# Problem: work function of a degenerate ITO electrode in Thomas-Fermi theory

A degenerate ITO electrode is modelled as semi-infinite jellium at absolute zero.

**Data**

- Bulk electron density: $n_0$ = 10²¹ cm$^{-3}$
- Assumed effective mass: $m$ = 0.35 $m_e$
- Assumed relative permittivity: $\varepsilon_r$ = 4

**Premises**

- A fixed positive charge density $en_0$ fills $x<0$; there is none at $x>0$. The system is neutral.
- $m$ and $\varepsilon=\varepsilon_r\varepsilon_0$ have the same values on both sides of $x=0$.
- The band is parabolic with spin degeneracy 2. Its bottom follows the electrostatic energy $V(x)$ of an electron, with no further offset at the surface.
- The energy functional contains the local kinetic energy and the classical electrostatic energy. It has no exchange, correlation or gradient terms.

**Conventions:** $e>0$, $V(+\infty)=0$, and the work function is $\Phi=V(+\infty)-\mu$, with $\mu$ the chemical potential.

**Tasks**

(a) Derive $\Phi$.

(b) Calculate the bulk Fermi energy $E_F$, measured from the band bottom, and the surface dipole step $\Delta V=V(+\infty)-V(-\infty)$.

(c) Find how the step divides between $x<0$ and $x>0$. Calculate the electron density at $x=0$ and the number of electrons per area at $x>0$.

# Solution

## (a) Work function

Filling the states up to the local Fermi wave number gives $n=k^3/(3\pi^2)$. Minimising the energy at fixed electron number gives, wherever $n>0$,

$$\frac{\hbar^2}{2m}(3\pi^2 n)^{2/3}+V=\mu .$$

Where $n=0$, $V\ge\mu$. Define

$$E_F=\frac{\hbar^2(3\pi^2n_0)^{2/3}}{2m},\qquad w=\frac{\mu-V}{E_F},\qquad w_+=\max(w,0).$$

Then $n=n_0w_+^{3/2}$ everywhere. Poisson's equation reads $V''=e^2(n_+-n)/\varepsilon$, where $n_+=n_0$ for $x<0$ and zero for $x>0$. With $s=x/\ell$ and $\ell^2=\varepsilon E_F/(e^2n_0)$ it becomes

$$\frac{d^2w}{ds^2}=\begin{cases}w_+^{3/2}-1,& s<0\\ w_+^{3/2},& s>0.\end{cases}$$

In the bulk $w\to1$ and $w'\to0$. By Gauss's law, neutrality gives $w'\to0$ far outside as well.

**First, $w(0)>0$.** For $s>0$, $w''\ge0$ and $w'\to0$, so $w'\le0$. If $w(0)\le0$, there would be no electrons outside, hence $w'(0)=0$. Continuing inwards would give $w=w(0)-s^2/2$ for all $s<0$, which contradicts $w\to1$.

**Next, the limit outside.** If $w$ stayed above a positive constant, $w''$ would too, and $w'$ could not tend to zero. So $w_+\to0$. Multiplying the outer equation by $w'$ and integrating, with the constant fixed at infinity, gives

$$\tfrac12w'^2=\tfrac25w_+^{5/2},\qquad w'=-\tfrac{2}{\sqrt5}\,w_+^{5/4}.$$

A second integration gives

$$w(s)=\left[w(0)^{-1/4}+\frac{s}{2\sqrt5}\right]^{-4},\qquad s>0.$$

Thus $w\to0$ as $s\to\infty$, and

$$\boxed{\Phi=V(+\infty)-\mu=-E_F\,w(+\infty)=0}$$

The values of $n_0$, $m$ and $\varepsilon$ do not enter this limit, so the model's work function vanishes at every positive density.

## (b) Fermi energy and dipole step

In the bulk $w=1$, so $V(-\infty)=\mu-E_F$. Therefore

$$\Delta V=E_F+\Phi=E_F .$$

The Fermi wave number is $k_F=(3\pi^2n_0)^{1/3}$ = 3.094 nm$^{-1}$. With $\hbar^2/(2m_e)$ = 0.03810 eV nm$^2$,

$E_F$ = (0.03810 eV nm$^2$)(3.094 nm$^{-1}$)$^2$ / 0.35 = **1.04 eV**.

The dipole step is therefore $\Delta V$ = **1.04 eV**. It raises the vacuum level above the bulk band bottom by the same energy as the filled band raises $\mu$.

## (c) Division of the step and spilled charge

For $s<0$, multiplying by $w'$ and integrating from the bulk gives, where $w>0$,

$$\tfrac12w'^2=\tfrac25w^{5/2}-w+\tfrac35 .$$

Both $w$ and $w'$ are continuous at $s=0$. Equating this to the outer expression $\tfrac25w^{5/2}$ yields $w(0)=\tfrac35$. Hence:

- Step at $x<0$: $\tfrac25E_F$ = 0.417 eV
- Step at $x>0$: $\tfrac35E_F$ = 0.625 eV
- Density at the edge: $n(0)=n_0(3/5)^{3/2}$ = 4.65 × 10²⁰ cm$^{-3}$

The length scale follows from $\varepsilon_0/e$ = 0.05526 V$^{-1}$ nm$^{-1}$, $E_F/e$ = 1.04 V and $n_0$ = 1 nm$^{-3}$:

$$\ell=\sqrt{\frac{\varepsilon_r(\varepsilon_0/e)(E_F/e)}{n_0}}$$

This gives $\ell$ = 0.480 nm. The number of electrons per area outside the edge is

$$N=n_0\ell\int_0^\infty w^{3/2}\,ds=n_0\ell\,[-w'(0)]=\frac{2}{\sqrt5}\left(\frac35\right)^{5/4}n_0\ell ,$$

so $N$ = **2.27 × 10¹³ cm$^{-2}$**. An equal number per area is missing at $x<0$, as neutrality requires.

The electrostatic energy $V(x)$ of an electron is compared with the chemical potential $\mu$ across the surface, for $n_0$ = 10²¹ cm$^{-3}$, $m$ = 0.35 $m_e$ and $\varepsilon_r$ = 4. $V$ climbs by $\tfrac25E_F$ up to the edge of the positive charge, and outside it approaches $\mu$ from below without crossing it. The vacuum level therefore coincides with $\mu$, which is the result $\Phi=0$.

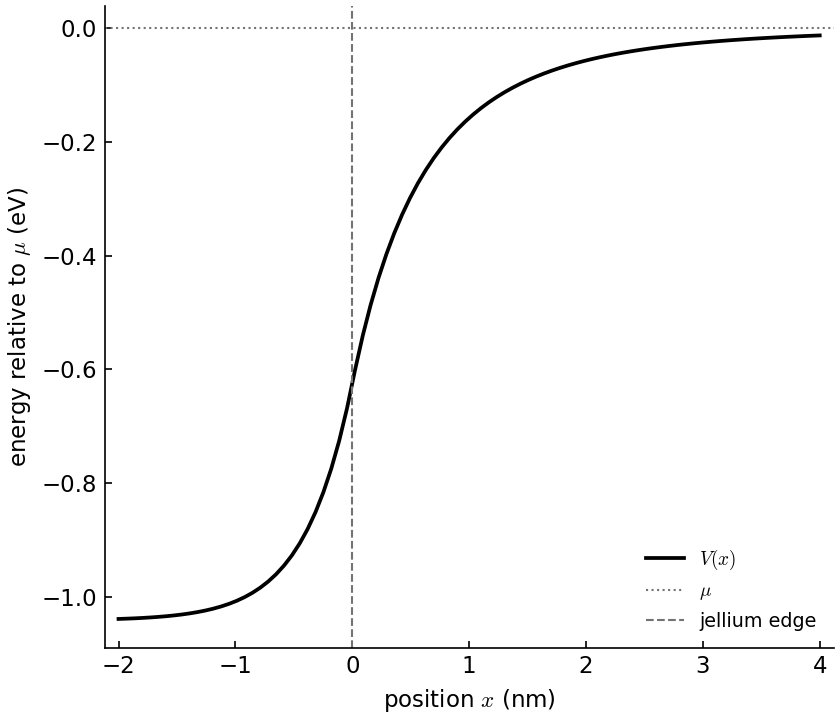

**Answer:** $\Phi=0$ and $\Delta V=E_F$ = 1.04 eV for this model electrode.